\section*{Squeeze-film damping of a tilting strip: a wrong rescaling and its repair}

A long strip of width $W$ and length $L$, tilting slightly about its central long axis over a gas film of thickness $h$ and viscosity $\mu$, has the incompressible rotational damping coefficient $\mu LW^5/(60h^3)$. The attempt in Section 2, which multiplies the piston damping by $W^2/12$, is \textbf{wrong}: it gives five times this value.

\subsection*{1. Premises and conventions}

The strip is rigid and flat, occupies $-W/2\le x\le W/2$, and at rest lies parallel to a fixed substrate. The local gap is $h+u(x,t)$ with $|u|\ll h$. The plate velocity $v=\partial u/\partial t$ is positive when the gap opens. Piston motion has $v=\dot z$; tilt about $x=0$ has $v=x\dot\theta$. The film pressure $p$ is the excess over the ambient pressure $p_0$, which acts on the upper face. Primes denote $\partial/\partial x$.

For motion at angular frequency $\omega$, assume:
\begin{itemize}
\item Thin film and long strip, $h\ll W\ll L$: the pressure is uniform across the gap, and flow along the axis is dropped.
\item Open long edges: $p(\pm W/2)=0$.
\item Newtonian gas that sticks to both walls, with mean free path $\lambda$ such that $\mathrm{Kn}=\lambda/h\ll1$.
\item No gas inertia: $\mathrm{Re}=\rho\omega h^2/\mu\ll1$, with $\rho$ the gas density.
\item Incompressible film: $\sigma/\pi^2\ll1$, with squeeze number $\sigma=12\mu\omega W^2/(p_0h^2)$.
\end{itemize}

At height $s$ above the substrate, the gas velocity $w$ along $x$ obeys $\mu\,\partial^2w/\partial s^2=p'$ and vanishes at $s=0$ and $s=h$. Hence $w=-p's(h-s)/(2\mu)$. The volume flux per unit length, $q=\int_0^h w\,ds$, and volume conservation give
\begin{equation}
q=-\frac{h^3}{12\mu}\,p',\qquad q'=-v .
\label{eq:flux}
\end{equation}
Eliminating $q$ yields the incompressible Reynolds equation,
\begin{equation}
p''=\frac{12\mu}{h^3}\,v(x),\qquad p(\pm W/2)=0 .
\label{eq:reynolds}
\end{equation}
Isothermal compression would add $(h/p_0)\,\partial p/\partial t$ to $v$. For a pressure component of wavenumber $n\pi/W$, $n\ge1$, the amplitude of this term relative to $h^3p''/(12\mu)$ is $\sigma/(n\pi)^2$; the last premise keeps it small for every $n$.

The force in piston motion and the torque in tilt define the two damping coefficients:
\begin{equation}
F=L\int p\,dx=-c_z\dot z,\qquad
M=L\int x\,p\,dx=-c_\theta\dot\theta .
\label{eq:defs}
\end{equation}
Integrals without limits run over the width.

\subsection*{2. The wrong attempt}

\emph{Step 1 (correct).} For $v=\dot z$, Eq.~\eqref{eq:reynolds} has the parabolic solution
\begin{equation}
p_z(x)=\frac{6\mu\dot z}{h^3}\left(x^2-\frac{W^2}{4}\right),
\qquad c_z=\frac{\mu LW^3}{h^3}.
\label{eq:piston}
\end{equation}

\emph{Step 2 (wrong).} Share $c_z$ evenly over the width, and let each slice $dx$ resist its own velocity:
\begin{equation}
dF=-\frac{c_z}{W}\,v(x)\,dx .\qquad\text{(wrong)}
\label{eq:local}
\end{equation}

\emph{Step 3 (inherits the error).} Put $v=x\dot\theta$, multiply by the lever arm $x$, and use $\int x^2dx=W^3/12$:
\begin{equation}
c_\theta^{\mathrm{wrong}}=c_z\,\frac{W^2}{12}
=\frac{\mu LW^5}{12h^3}.\qquad\text{(wrong)}
\label{eq:wrong}
\end{equation}

Equation~\eqref{eq:wrong} has the right dimensions, the right sign and the right powers of $\mu$, $L$, $W$ and $h$. A check of units or scaling therefore passes it.

\subsection*{3. The symptom}

\paragraph{The pressure peaks at the open edges.}
Since $dF=Lp\,dx$, Eq.~\eqref{eq:local} implies for tilt
\begin{equation}
p^{\mathrm{wrong}}(x)=-\frac{\mu W^2\dot\theta}{h^3}\,x .
\label{eq:pwrong}
\end{equation}
Its magnitude is greatest, $\mu W^3|\dot\theta|/(2h^3)$, at $x=\pm W/2$, where the film meets the ambient gas and $p$ has to vanish. The profile is also linear, so Eq.~\eqref{eq:flux} gives a uniform flux, $q'=0$. Volume conservation demands $q'=-x\dot\theta$. The gas displaced by the plate has nowhere to go.

\paragraph{The loss exceeds an upper bound.}
The value \eqref{eq:wrong} can be refuted without solving for the pressure. The viscous power dissipated by the parabolic velocity profile is
\begin{equation}
P[q]=L\int\!\!\int_0^h\mu\left(\frac{\partial w}{\partial s}\right)^2ds\,dx
=\frac{12\mu L}{h^3}\int q^2\,dx .
\label{eq:power}
\end{equation}
The plate delivers the power $-L\int pv\,dx=L\int pq'\,dx$. Integration by parts with $p=0$ at the edges turns this into $-L\int p'q\,dx=P[q]$. For the true tilt flux, therefore, $P[q]=c_\theta\dot\theta^2$.

Any other flux that conserves volume differs from the true one by a constant $C$. The true flux has $\int q\,dx=0$, because $q\propto p'$ and the two edge pressures are equal. The cross term thus drops out:
\begin{equation}
P[q+C]=P[q]+\frac{12\mu LW}{h^3}\,C^2\;\ge\;c_\theta\dot\theta^2 .
\label{eq:minimum}
\end{equation}
Every volume-conserving trial flux gives an upper bound on $c_\theta$.

Take $q_b=-\dot\theta x^2/2$. It satisfies $q_b'=-x\dot\theta$ and vanishes at $x=0$, so it is the flow with a thin wall blocking the gap under the axis. With $\int x^4dx=W^5/80$,
\begin{equation}
c_\theta\le\frac{P[q_b]}{\dot\theta^2}=\frac{3}{80}\,\frac{\mu LW^5}{h^3}.
\label{eq:bound}
\end{equation}
The attempt exceeds this bound by the factor $20/9$. It assigns more loss to the open gap than the blocked gap has, in contradiction with Eq.~\eqref{eq:minimum}.

\subsection*{4. The faulty line}

The fault is Eq.~\eqref{eq:local}. It describes a uniform bed of independent dashpots, for which the factor $W^2/12$ is correct. In the film, the pressure at one point depends on the velocity across the whole width. The solution of Eq.~\eqref{eq:reynolds} for arbitrary $v$ is
\begin{equation}
p(x)=-\frac{12\mu}{h^3}\int G(x,\xi)\,v(\xi)\,d\xi,\qquad
G(x,\xi)=\frac{(W/2+x_<)(W/2-x_>)}{W},
\label{eq:green}
\end{equation}
where $x_<$ and $x_>$ are the smaller and the larger of $x$ and $\xi$. This kernel vanishes at both edges, and its slope drops by one at $x=\xi$, so $G''=-\delta(x-\xi)$.

For a motion $v=\phi(x)\dot\eta$, write the delivered power as $c[\phi]\,\dot\eta^2$. Then
\begin{equation}
c[\phi]=\frac{12\mu L}{h^3}\int\!\!\int\phi(x)\,G(x,\xi)\,\phi(\xi)\,d\xi\,dx ,
\label{eq:form}
\end{equation}
with $c_z=c[1]$ and $c_\theta=c[x]$. Step 2 amounts to the replacement
\begin{equation}
G(x,\xi)\;\longrightarrow\;\frac{W^2}{12}\,\delta(x-\xi).\qquad\text{(wrong)}
\label{eq:replace}
\end{equation}
Both kernels have the double integral $W^3/12$, so they agree for the piston, $\phi=1$. For tilt, $\phi(x)\phi(\xi)=x\xi$ is negative whenever the two points lie on opposite sides of the axis. Since $G>0$ inside the strip, these pairs reduce the damping: the suction made by the opening half relieves the compression under the closing half. The replacement \eqref{eq:replace} contains no such pairs.

Sharing $c_z$ according to the piston parabola does not repair the argument. The normalised weight $6(W^2/4-x^2)/W^3$ has second moment $W^2/20$, which gives $\mu LW^5/(20h^3)$. This still violates the bound \eqref{eq:bound}. The pressure has to be found afresh for the tilt velocity.

\subsection*{5. The mended derivation}

Insert $v=x\dot\theta$ in Eq.~\eqref{eq:reynolds} and integrate twice:
\begin{equation}
p''=\frac{12\mu\dot\theta}{h^3}\,x,\qquad
p=\frac{2\mu\dot\theta}{h^3}\,x^3+A_1x+A_0 .
\end{equation}
The two edge conditions give $A_0=0$ and $A_1=-\mu\dot\theta W^2/(2h^3)$, so
\begin{equation}
p_\theta(x)=\frac{2\mu\dot\theta}{h^3}\,x\left(x^2-\frac{W^2}{4}\right).
\label{eq:ptilt}
\end{equation}
The profile is odd and exerts no net force. For $\dot\theta>0$ it is negative under the opening half, $x>0$, and positive under the closing half. It vanishes on the axis and at both edges, where the lever arm is longest. Its extrema lie at $x=\pm W/(2\sqrt3)$ and have magnitude $\mu W^3|\dot\theta|/(6\sqrt3\,h^3)$, smaller than the peak of Eq.~\eqref{eq:pwrong} by the factor $3\sqrt3$.

The film pressure in tilt is plotted across the width in units of $\mu W^3\dot\theta/h^3$, in which neither profile depends on any parameter. The correct cubic, Eq.~\eqref{eq:ptilt}, turns at $x=\pm W/(2\sqrt3)$ and returns to zero at the open edges. The wrong straight line, Eq.~\eqref{eq:pwrong}, is already twice as steep on the axis and keeps growing in magnitude, so its error is greatest where the lever arm is longest.

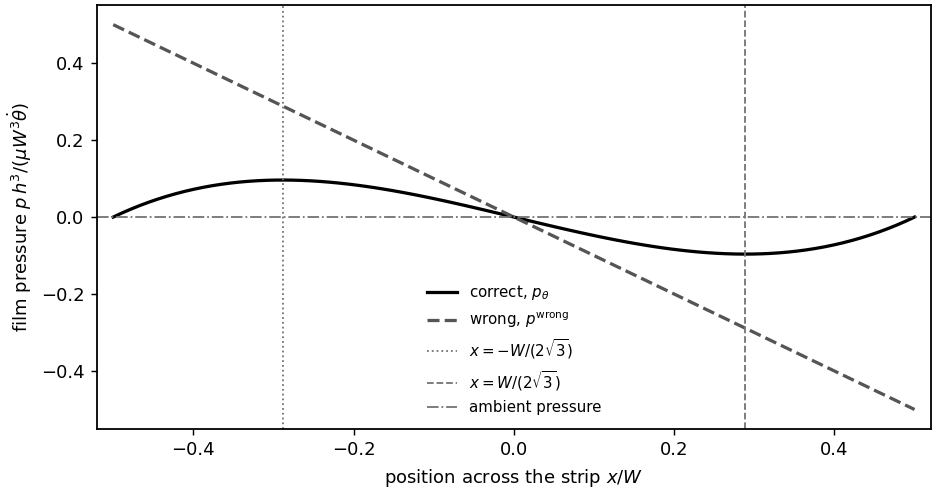

The torque follows from Eq.~\eqref{eq:defs}:
\begin{equation}
M=\frac{2\mu L\dot\theta}{h^3}\int\left(x^4-\frac{W^2x^2}{4}\right)dx
=\frac{2\mu L\dot\theta}{h^3}\left(\frac{W^5}{80}-\frac{W^5}{48}\right)
=-\frac{\mu LW^5}{60h^3}\,\dot\theta .
\end{equation}
Under the premises of Section 1,
\begin{equation}
\boxed{\,c_\theta=\frac{\mu LW^5}{60h^3}=c_z\,\frac{W^2}{60}\,}
\label{eq:result}
\end{equation}

\paragraph{Check by flux and power.}
Equations~\eqref{eq:flux} and \eqref{eq:ptilt} give
\begin{equation}
q=\dot\theta\left(\frac{W^2}{24}-\frac{x^2}{2}\right).
\label{eq:qtilt}
\end{equation}
For $\dot\theta>0$ the closing half displaces volume at the rate $\dot\theta W^2/8$ per unit length. One third of it crosses under the axis into the opening half, and two thirds leave through the adjacent edge. Inserting Eq.~\eqref{eq:qtilt} in Eq.~\eqref{eq:power} returns Eq.~\eqref{eq:result}. The blocked flow $q_b$ corresponds to $C=-\dot\theta W^2/24$, and Eq.~\eqref{eq:minimum} reproduces the bound as $1/60+1/48=3/80$.

\paragraph{Check by modes.}
Expand $\phi$ in the orthonormal functions $\sqrt{2/W}\,\sin[k_n(x+W/2)]$, with $k_n=n\pi/W$ and coefficients $\phi_n$. These functions are eigenfunctions of $G$ with eigenvalues $k_n^{-2}$, so
\begin{equation}
c[\phi]=\frac{12\mu L}{h^3}\sum_{n\ge1}\frac{\phi_n^2}{k_n^2}.
\label{eq:modes}
\end{equation}
The piston has $\phi_n^2=8W/(n\pi)^2$ for odd $n$ and zero for even $n$. The tilt has $\phi_n^2=2W^3/(n\pi)^2$ for even $n$ and zero for odd $n$. The two motions share no mode, and
\begin{equation}
c_z=\frac{\mu LW^3}{h^3}\,\frac{96}{\pi^4}\sum_{n\ \mathrm{odd}}\frac1{n^4},\qquad
c_\theta=\frac{\mu LW^5}{h^3}\,\frac{24}{\pi^4}\sum_{n\ \mathrm{even}}\frac1{n^4}.
\end{equation}
The odd sum is $\pi^4/96$ and the even sum is $1/15$ of it, which confirms Eqs.~\eqref{eq:piston} and \eqref{eq:result}. The mean of $k_n^{-2}$, weighted by $\phi_n^2$, is $W^2/12$ for the piston and $W^2/60$ for the tilt. The attempt correctly changes $\sum\phi_n^2=\int\phi^2dx$ from $W$ to $W^3/12$, but keeps the piston's mean of $k_n^{-2}$.

\subsection*{6. Size of the error: a torsional accelerometer in nitrogen}

From Eqs.~\eqref{eq:wrong} and \eqref{eq:result},
\begin{equation}
\frac{c_\theta^{\mathrm{wrong}}}{c_\theta}=5 ,
\end{equation}
an overestimate by $400$\,\%, independent of $\mu$, $W$, $L$ and $h$.

\paragraph{Model.}
Take a plate with $W=200\,\mu\mathrm{m}$, $L=2$ mm and $h=5\,\mu\mathrm{m}$, in nitrogen at $p_0=1$ bar and $T=300$ K. Treat the nitrogen as an ideal gas of molecular mass $m_g=28$ amu with an assumed viscosity $\mu=1.8 \times 10^{-5}$ Pa\,s. Assume a plate mass $m=2 \times 10^{-8}$ kg, a moment of inertia about the axis $J=6 \times 10^{-17}\ \mathrm{kg\,m^2}$, and an undamped natural frequency $f_0=\omega_0/(2\pi)=5$ kHz. Uneven loading of the upper face puts the centre of mass at an assumed $x=d=10\,\mu\mathrm{m}$; the underside stays flat and the axis central. The suspension confines the motion to tilt, and the film supplies all the damping. The numbers below belong to this model.

\paragraph{Response.}
Let the substrate accelerate at $a$ along its normal, positive towards the plate. In the substrate frame,
\begin{equation}
J\ddot\theta+c_\theta\dot\theta+J\omega_0^2\theta=-m\,d\,a,\qquad
\zeta=\frac{c_\theta}{2J\omega_0},\qquad Q=\frac1{2\zeta}.
\label{eq:motion}
\end{equation}
The static sensitivity $-md/(J\omega_0^2)$ does not contain $c_\theta$, so a static calibration cannot reveal the error. At frequency $f=rf_0$, the amplitude relative to the static one is $[(1-r^2)^2+4\zeta^2r^2]^{-1/2}$. It falls to $1/\sqrt2$ at the bandwidth
\begin{equation}
f_b=f_0\left[1-2\zeta^2+\sqrt{(1-2\zeta^2)^2+1}\,\right]^{1/2}.
\label{eq:band}
\end{equation}

\paragraph{Noise.}
In thermal equilibrium, the classical fluctuation--dissipation theorem gives a one-sided torque spectral density $4k_BTc_\theta$. Dividing the rms torque by $md$ gives the equivalent input acceleration in a band $B$, here $100$ Hz:
\begin{equation}
a_n=\frac{\sqrt{4k_BTc_\theta B}}{md}.
\label{eq:noise}
\end{equation}

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Wrong, Eq.~\eqref{eq:wrong} & Correct, Eq.~\eqref{eq:result} & Wrong/correct\\
\hline
$c_\theta$ (N\,m\,s) & $7.68 \times 10^{-12}$ & $1.54 \times 10^{-12}$ & $5$\\
Damping ratio $\zeta$ & $2.04$ & $0.407$ & $5$\\
Quality factor $Q$ & $0.245$ & $1.23$ & $1/5$\\
Bandwidth $f_b$ (kHz) & $1.31$ & $6.84$ & $0.191$\\
Noise $a_n$ ($\mathrm{mm/s^2}$) & $17.8$ & $7.98$ & $\sqrt5$\\
\hline
\end{tabular}
\end{center}

\paragraph{Premises in this model.}
Use $\rho=p_0m_g/(k_BT)$ and define $\lambda=(\mu/p_0)\sqrt{\pi k_BT/(2m_g)}$, which gives $\mathrm{Kn}=0.013$. At the correct bandwidth, the highest frequency in the table, $\mathrm{Re}=0.067$ and $\sigma/\pi^2=0.015$. A steady acceleration of $10\ \mathrm{m/s^2}$ moves the edges by $3.38$ nm, a fraction $6.8 \times 10^{-4}$ of the gap. Each of these four ratios is below one tenth.

\paragraph{Consequences.}
The wrong coefficient gives $\zeta>1$ and predicts an overdamped plate with no overshoot. The correct one gives $\zeta<1$, and the plate rings. For $\zeta<1$, the response of Eq.~\eqref{eq:motion} to a step in $a$, starting from rest, peaks at $t=\pi/(\omega_0\sqrt{1-\zeta^2})$ and exceeds its final value by the fraction
\begin{equation}
\Delta=\exp\left(-\frac{\pi\zeta}{\sqrt{1-\zeta^2}}\right),
\label{eq:overshoot}
\end{equation}
which is $24.6$\,\% here.

The error also carries into the choice of gap. Suppose the target is $\zeta=1/\sqrt2$, for which Eq.~\eqref{eq:overshoot} gives $4.3$\,\%. Since $c_\theta\propto h^{-3}$, the wrong formula asks for a gap too large by the factor $5^{1/3}=1.71$: it gives $7.11\,\mu\mathrm{m}$ in place of $4.16\,\mu\mathrm{m}$. With that wider gap, the model plate has $\zeta=1/(5\sqrt2)=0.141$ and overshoots by $63.8$\,\%.